# Margin comments on the van 't Hoff law of the hydride plateau

## The general statement

**At "the metal and its hydride coexist".** Four premises are used. The gas is ideal, with $p$ the partial pressure of H₂ and $p_0$ = 100 kPa the standard pressure. The Gibbs energy of the solid does not depend on $p$. The two solid phases, the hydrogen-saturated metal α and the hydride β, contribute additively, with no energy of interface or of mutual strain. Hydrogen is in equilibrium between gas and solid, so its chemical potential $\mu$ per mole of H atoms obeys

$$2\mu=H_g-TS_g+RT\ln\frac{p}{p_0},\tag{1}$$

where $H_g$ and $S_g$ are the molar enthalpy and entropy of H₂ at $p_0$.

Let $G(x,T)=H-TS$ be the Gibbs energy per mole of metal at $x$ hydrogen atoms per metal atom. At given $\mu$ the solid minimises $G-\mu x$. Two compositions coexist when both are minima and have the same depth:

$$\left.\frac{\partial G}{\partial x}\right|_\alpha=\left.\frac{\partial G}{\partial x}\right|_\beta=\mu,\qquad G_\beta-G_\alpha=\mu\,(x_\beta-x_\alpha).\tag{2}$$

These three equations fix $x_\alpha$, $x_\beta$ and $\mu$ at each temperature. Added hydrogen converts α into β and leaves $\mu$, and hence the pressure, unchanged. This is the plateau, and its pressure is written $p^*$.

**At "per mole of H₂".** The starting material is the saturated metal, so one mole of H₂ converts $2/(x_\beta-x_\alpha)$ moles of metal from composition $x_\alpha$ to composition $x_\beta$. The enthalpy and standard entropy of formation are therefore slopes of chords:

$$\Delta H=2\,\frac{H_\beta-H_\alpha}{x_\beta-x_\alpha}-H_g,\qquad \Delta S=2\,\frac{S_\beta-S_\alpha}{x_\beta-x_\alpha}-S_g.\tag{3}$$

Inserting (1) into the last equation of (2) gives $RT\ln(p^*/p_0)=\Delta H-T\Delta S$, or

$$\ln\frac{p^*}{p_0}=\frac{\Delta H}{RT}-\frac{\Delta S}{R}.\tag{4}$$

The signs are those of formation: $\Delta H<0$ when uptake releases heat. For decomposition both quantities change sign. Counted per mole of H atoms both are halved, and the left side becomes $\tfrac12\ln(p^*/p_0)$.

**At "the slope gives the enthalpy".** Nothing in (3) makes $\Delta H$ and $\Delta S$ constant, since the compositions move with temperature. Differentiate the last equation of (2) along the plateau, with a prime for $d/dT$. By the first two equations, each $G$ changes at the rate $-S+\mu x'$, so

$$-(S_\beta-S_\alpha)+\mu\,(x_\beta'-x_\alpha')=\mu'(x_\beta-x_\alpha)+\mu\,(x_\beta'-x_\alpha').$$

The terms from the moving compositions cancel, leaving $\mu'=-(S_\beta-S_\alpha)/(x_\beta-x_\alpha)$. With (1) this reads $d[RT\ln(p^*/p_0)]/dT=-\Delta S$, and eliminating $\Delta S$ by (4) gives

$$\frac{d\ln p^*}{d(1/T)}=\frac{\Delta H}{R}.\tag{5}$$

The local slope thus yields $\Delta H(T)$ whether or not the plot is straight.

## The smallest model

**At "hydrogen atoms attract each other through the lattice".** Take $N$ equivalent sites, each empty or holding one H atom, and one elastic mode, a uniform strain with relative volume change $e$. One arrangement of $n$ atoms is given the free energy

$$F(n,e)=n(\varepsilon-Ts)+\tfrac12N\Omega Ke^2-Bvne.\tag{6}$$

Here $\Omega$ is the volume per site, $K$ the stiffness of the mode, $B$ the bulk modulus and $v$ the volume that one atom adds to a free crystal. The gas pressure does no work on the solid in this model, so $F$ also serves as the Gibbs energy.

The parameters $\varepsilon$ and $s$ are the enthalpy and entropy of an atom on a given site of the unstrained lattice, less those of half a gas molecule at $p_0$. On this scale the gas offers each atom the chemical potential $\tfrac12kT\ln(p/p_0)$, with $k=R/N_A$. All parameters are taken as independent of $T$ and $n$. For $\varepsilon$ and $s$ this is the premise that a bound atom has the heat capacity of half a gas molecule.

Completing the square in $e$ gives

$$F=n(\varepsilon-Ts)-\frac{wn^2}{2N}+\tfrac12N\Omega K(e-e_n)^2,\qquad e_n=\frac{Bvn}{N\Omega K},\qquad w=\frac{B^2v^2}{\Omega K}.\tag{7}$$

The integral of the Boltzmann factor over $e$ is a Gaussian integral that does not depend on $n$, so it drops out of all averages of $n$. What remains of the mode is the term $-wn^2/2N$, an attraction of equal strength between all pairs of atoms together with a self-energy for each.

**At "the plateau pressure".** The grand partition function sums over $n$, with $\binom Nn$ arrangements for each. The identity $n^2=nN-n(N-n)$ splits the attraction into a part linear in $n$ and a part that treats filled and empty sites alike. Collecting the linear terms gives

$$\Xi=\sum_{n=0}^N\binom Nn\,y^n\exp\left[-\frac{w\,n(N-n)}{2NkT}\right],\qquad y=\sqrt{\frac{p}{p^*}},\tag{8}$$

where $p^*$ is for the moment an abbreviation:

$$\ln\frac{p^*}{p_0}=\frac{2\varepsilon-w}{kT}-\frac{2s}{k}.\tag{9}$$

At $y=1$ the terms $n$ and $N-n$ are equal, so the mean filling $\theta=\langle n\rangle/N$ is $1/2$. The pressure of half filling therefore obeys (9) for every $N$, without approximation. Equation (9) has the form of (4) with

$$\Delta H=N_A(2\varepsilon-w),\qquad \Delta S=2N_As.\tag{10}$$

**At "two sites".** The smallest system that contains a pair of atoms has $N=2$. Its four arrangements give

$$\Xi=1+2gy+y^2,\qquad \theta=\frac{gy+y^2}{1+2gy+y^2},\qquad g=e^{-w/4kT}.\tag{11}$$

The empty state stands for the metal and the full state for the hydride. Passing from one to the other takes up one H₂ molecule at an enthalpy cost $2\varepsilon-w$ and an entropy gain $2s$. The ratio of their weights is $y^2=p/p^*$, so the van 't Hoff law is here the condition that metal and hydride are equally probable.

The factor $g$ suppresses the two half-filled arrangements. It sets the steepness of the isotherm at its midpoint,

$$\left.\frac{d\theta}{d\ln p}\right|_{p^*}=\frac{1}{4(1+g)},\tag{12}$$

which rises from $1/8$ without attraction towards $1/4$ for strong attraction.

For general $N$, differentiating (8) gives $d\theta/d\ln p=\mathrm{Var}(n)/2N$. Since $n$ lies between 0 and $N$, its variance is at most $N^2/4$, and the slope is at most $N/8$. A finite set of sites thus has the van 't Hoff line but no jump of $\theta$ at one pressure.

**At "the isotherm is flat".** Let $N$ grow, and let $\theta$ now label the term $n=N\theta$ of (8). By Stirling's formula that term is $e^{-N\omega/kT}$, up to a factor bounded by powers of $N$, with

$$\omega(\theta)=\tfrac12w\,\theta(1-\theta)+kT\,[\theta\ln\theta+(1-\theta)\ln(1-\theta)]-\tfrac12kT\,\theta\ln\frac{p}{p^*}.$$

A sum of $N+1$ positive terms lies between its largest term and $N+1$ times that term. Hence $-(kT/N)\ln\Xi$ tends to the minimum of $\omega$. With $u=2\theta-1$, the condition $d\omega/d\theta=0$ is the isotherm

$$\ln\frac{p}{p^*}=4\,\mathrm{artanh}\,u-4\,\frac{T_c}{T}\,u,\qquad T_c=\frac{w}{4k}.\tag{13}$$

For $T\ge T_c$ the right side increases with $u$, and each pressure has one solution. For $T<T_c$ and $p=p^*$ the solution $u=0$ is a maximum of $\omega$, flanked by two minima at $u=\pm m$:

$$\theta_\alpha=\frac{1-m}{2},\qquad\theta_\beta=\frac{1+m}{2},\qquad\frac{T}{T_c}=\frac{m}{\mathrm{artanh}\,m}.\tag{14}$$

The last equation gives the phase boundary in closed form, with $m$ as parameter. From the expression for $\omega$,

$$\omega(\theta)-\omega(1-\theta)=-\tfrac12kT\,(2\theta-1)\ln\frac{p}{p^*}.$$

The two minima are therefore equally deep at $p^*$, the hydride is the lower above $p^*$, and the metal is the lower below it. The abbreviation $p^*$ is thereby identified with the plateau pressure. A sample of intermediate content consists of domains of the two phases, each taken to have its own strain.

At $p^*$ the distribution of $n$ has two equal peaks at $N\theta_\alpha$ and $N\theta_\beta$. Its variance approaches $N^2m^2/4$, and the midpoint slope grows as $Nm^2/8$, turning the smooth isotherm into a jump.

## The model against the general statement

**At "the plot is a straight line".** Equation (10) was read off by comparing forms, and (3) gives an independent route to it. Per site and relative to the gas, the enthalpy and entropy of a large uniform domain are

$$h(\theta)=\varepsilon\theta-\tfrac12w\theta^2,\qquad\sigma(\theta)=s\theta-k\,[\theta\ln\theta+(1-\theta)\ln(1-\theta)].$$

The number of sites per metal atom cancels between numerator and denominator in (3), and the gas terms are contained in $\varepsilon$ and $s$. The chords are

$$\Delta H=2N_A\,\frac{h(\theta_\beta)-h(\theta_\alpha)}{\theta_\beta-\theta_\alpha}=N_A\,[2\varepsilon-w(\theta_\alpha+\theta_\beta)],$$

$$\Delta S=2N_A\,\frac{\sigma(\theta_\beta)-\sigma(\theta_\alpha)}{\theta_\beta-\theta_\alpha}.$$

By (14), $\theta_\alpha+\theta_\beta=1$. The first chord then equals $N_A(2\varepsilon-w)$. In the second, both phases have the same entropy of arrangement, which cancels and leaves $2N_As$. Both agree with (10) at every temperature below $T_c$.

The straight line of the model thus rests on constant parameters and on symmetry. The equal heat capacities keep $\varepsilon$ and $s$ constant, $w$ is taken as independent of $T$, and the symmetry between filled and empty sites removes the moving compositions from the chords.

As $T$ approaches $T_c$, the heat released per site across the plateau, $-m\,\Delta H/2N_A$, vanishes with $m$, while $\Delta H$ per mole of H₂ stays fixed. Above $T_c$, equation (9) continues as the line of half filling of a single phase. A straight van 't Hoff line at fixed content is consequently no proof that two phases coexist.

**At "with numbers".** In the cube axes, the elastic energy density of a cubic crystal with strain tensor $e_{ij}$ is

$$U=\tfrac12C_{11}\sum_ie_{ii}^2+C_{12}\sum_{i<j}e_{ii}e_{jj}+2C_{44}\sum_{i<j}e_{ij}^2.\tag{15}$$

The atoms are taken to couple to the trace $e$ of this tensor. A free crystal dilates with $e_{ii}=e/3$ and no shear, so $U=\tfrac12Be^2$ and $K=B=(C_{11}+2C_{12})/3$. For palladium the compiled room-temperature values listed by Blaschke are $C_{11}$ = 227.1 GPa, $C_{12}$ = 176.04 GPa and $C_{44}$ = 71.73 GPa, giving $B$ = 193 GPa. The model uses them at all temperatures and fillings.

The remaining parameters are assumed: $\Omega$ = 25 Å³ per site, $v$ = 2.5 Å³, $\varepsilon$ = −0.05 eV and $s/k$ = −5.5. All results below belong to this model of a palladium-like host. For the free crystal, $w$ = 0.301 eV and $T_c$ = 874 K, and (10) gives $\Delta H$ = −38.7 kJ/mol and $\Delta S$ = −91.5 J/(mol K). Equations (14) and (9) give the plateau:

| $T$ (K) | $\theta_\alpha$ | $\theta_\beta$ | $p^*$ (kPa) |
|---|---|---|---|
| 300 | 0.0030 | 0.9970 | 1.09 |
| 400 | 0.0141 | 0.9859 | 52.7 |
| 500 | 0.0381 | 0.9619 | 541 |

The enthalpy chord evaluated with the compositions of the first row is −38.7 kJ/mol, and with those of the last row it is −38.7 kJ/mol, although the gap has narrowed.

The filling $\theta$ runs from nearly empty to nearly full along the plotted isotherms of the free crystal at 300, 400 and 500 K, which follow (13) in a single phase and are flat at $p^*$ inside the phase boundary given by (14) and (9). With rising temperature the plateau climbs and shortens, and the boundary closes at $T_c$ = 874 K. Every plateau stays centred on $\theta=1/2$, which is why the enthalpy chord does not change.

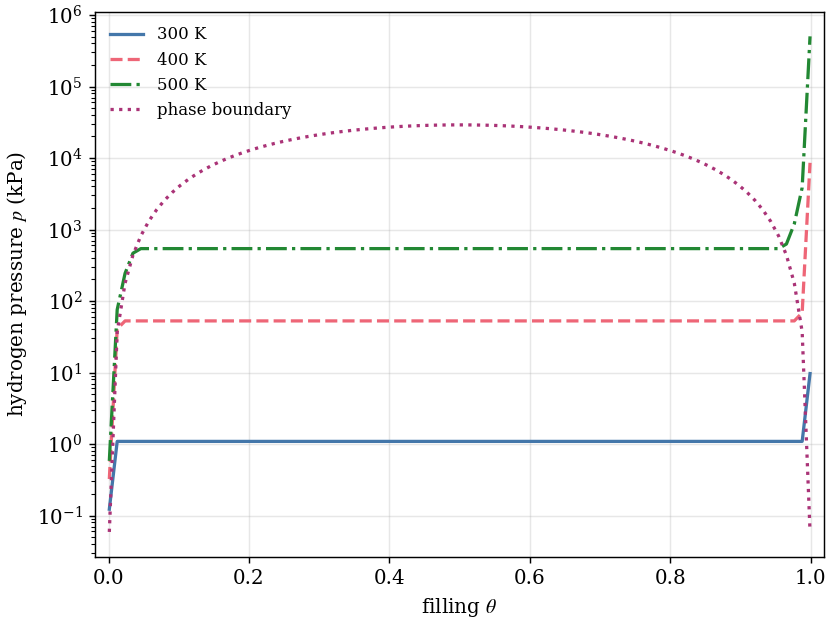

At 300 K two sites have $g$ = 0.0543 and the midpoint slope 0.237. For 20 sites the sum (8) gives the slope 2.46, against 2.47 from $Nm^2/8$. Both systems are half filled at the pressure in the first row.

**At "the heat of solution".** Combining (9) and (13) gives the isotherm of a single phase as

$$\ln\frac{p}{p_0}=\frac{2(\varepsilon-w\theta)}{kT}-\frac{2s}{k}+2\ln\frac{\theta}{1-\theta}.\tag{16}$$

For $\theta\to0$ this is Sieverts' law, $\theta\propto\sqrt p$. A plot of $\ln p$ against $1/T$ at fixed $\theta$ yields the differential enthalpy $2N_A(\varepsilon-w\theta)$, which in the dilute limit is −9.65 kJ/mol. The plateau enthalpy is the average of this linear function over the gap, and so equals its value at $\theta=1/2$. It differs from the dilute value by $-N_Aw$, which is −29.1 kJ/mol, so the dilute value cannot be used in (4).

**At "in equilibrium".** Each phase remains a local minimum of $\omega$ beyond $p^*$, up to a turning point of (13). These points lie at $u=\mp u_s$ with $u_s=\sqrt{1-T/T_c}$. The metal loses its local stability at $p_+$ and the hydride at $p_-$, where

$$\ln\frac{p_\pm}{p^*}=\pm4\left(\frac{T_c}{T}\,u_s-\mathrm{artanh}\,u_s\right).$$

For the free crystal at 300 K, $p_+/p^*$ = 138. The law (4) describes neither limit, but it describes their geometric mean, because $p_+p_-=p^{*2}$.

## Decomposition and the sensor film

**At "solve for the temperature".** Setting $p^*=p$ in (4) gives the temperature of decomposition at hydrogen pressure $p$:

$$T_d=\frac{\Delta H}{\Delta S+R\ln(p/p_0)}.\tag{17}$$

This is an explicit solution when $\Delta H$ and $\Delta S$ are constant, as in (10). For $\Delta H<0$, equation (5) makes $p^*$ rise with temperature, so the hydride is the stable phase below $T_d$ and the metal above it. At $p=p_0$ the result is $\Delta H/\Delta S$. Replacing the standard pressure by $p_0'$ adds $R\ln(p_0'/p_0)$ to $\Delta S$ and subtracts the same amount from the second term of the denominator, so $T_d$ is unchanged.

The denominator vanishes at $p=p_0e^{-\Delta S/R}$, but the plateau ends before this pole is reached. Coexistence requires $T_d<T_c$, that is

$$p<p_c=p_0\exp\left(\frac{\Delta H}{RT_c}-\frac{\Delta S}{R}\right),$$

and $p_c$ lies below the pole because $\Delta H<0$. For the free crystal with its ideal gas, $p_c$ = 29.1 MPa. For pressures between $p_c$ and the pole, $T_d$ exceeds $T_c$, and (17) marks the half filling of a single phase.

**At "the same holds for a film".** Take a (111) sensor film bonded to a rigid substrate. It is assumed to be linearly elastic, free of stress when empty, and unable to slip or buckle. Its strain is then a stretch $e$ along the normal, with all components $e_{ij}=e/3$ in the cube axes. Equation (15) gives $U=\tfrac12Me^2$ with

$$M=\frac{C_{11}+2C_{12}+4C_{44}}{3}=B+\tfrac43C_{44}.$$

Let the two phases form layers parallel to the substrate. Each layer has zero strain in the plane and takes its own thickness, so their energies add and the premises of (2) hold. The whole solution carries over with $K=M$ and the weaker attraction $w_f=wB/M$. By (10), $\Delta S$ is unchanged and $\Delta H$ rises by $N_A(w-w_f)$, so

$$\frac{p^*_{\rm film}}{p^*_{\rm free}}=\exp\frac{w-w_f}{kT}=\exp\left(\frac{4C_{44}}{3M}\,\frac{w}{kT}\right).\tag{18}$$

With $M$ = 289 GPa, the model film has $w_f$ = 0.201 eV, $T_c$ = 584 K and $\Delta H$ = −29.1 kJ/mol. At 300 K its plateau lies at 51.7 kPa, which is 47.5 times that of the free crystal. By (7) its thickness strain jumps there by $Bvm/\Omega M$, or 6.37 percent, which is the signal of a sensor that reads thickness.

Equation (17) gives these decomposition temperatures, each below the corresponding $T_c$:

| $p$ (kPa) | $T_d$, free crystal (K) | $T_d$, bonded film (K) |
|---|---|---|
| 1 | 298 | 224 |
| 10 | 350 | 263 |
| 100 | 423 | 318 |

At 300 K and 10 kPa the free crystal is a hydride, whereas the bonded film with the same site parameters is still in the metal phase. The switching pressure of the model sensor thus depends on its mechanical constraint through $\Delta H$.

**At "ΔH and ΔS are constant".** Now drop the premise of equal heat capacities, and let $2N_A\,d\varepsilon/dT=2N_AT\,ds/dT=\Delta C$ be a nonzero constant. The derivation of (9) was made at fixed temperature and still holds. From a reference temperature $T_r$, the enthalpy $\Delta H$ changes by $\Delta C\,(T-T_r)$ and the entropy $\Delta S$ by $\Delta C\ln(T/T_r)$. If $p_{\rm lin}$ is the straight line built from the values at $T_r$, equation (4) gives

$$\ln\frac{p^*}{p_{\rm lin}}=\frac{\Delta C}{R}\left(1-\frac{T_r}{T}-\ln\frac{T}{T_r}\right).\tag{19}$$

The bracket has the derivative $(T_r-T)/T^2$, so it takes its maximum, zero, at $T_r$. For $\Delta C<0$ the plateau therefore lies above its tangent line on both sides of $T_r$, and (17) becomes an implicit equation for $T_d$.

Assume bound atoms without thermal excitation and a gas of rigid molecules that translate and rotate classically, so that the assumed value of $\Delta C/R$ is −3.5. Let the earlier values of $\varepsilon$ and $s$ apply at $T_r$ = 300 K. The free crystal at 100 kPa then decomposes at 417 K, lower by 6.4 K than the value $\Delta H/\Delta S$ from the straight line.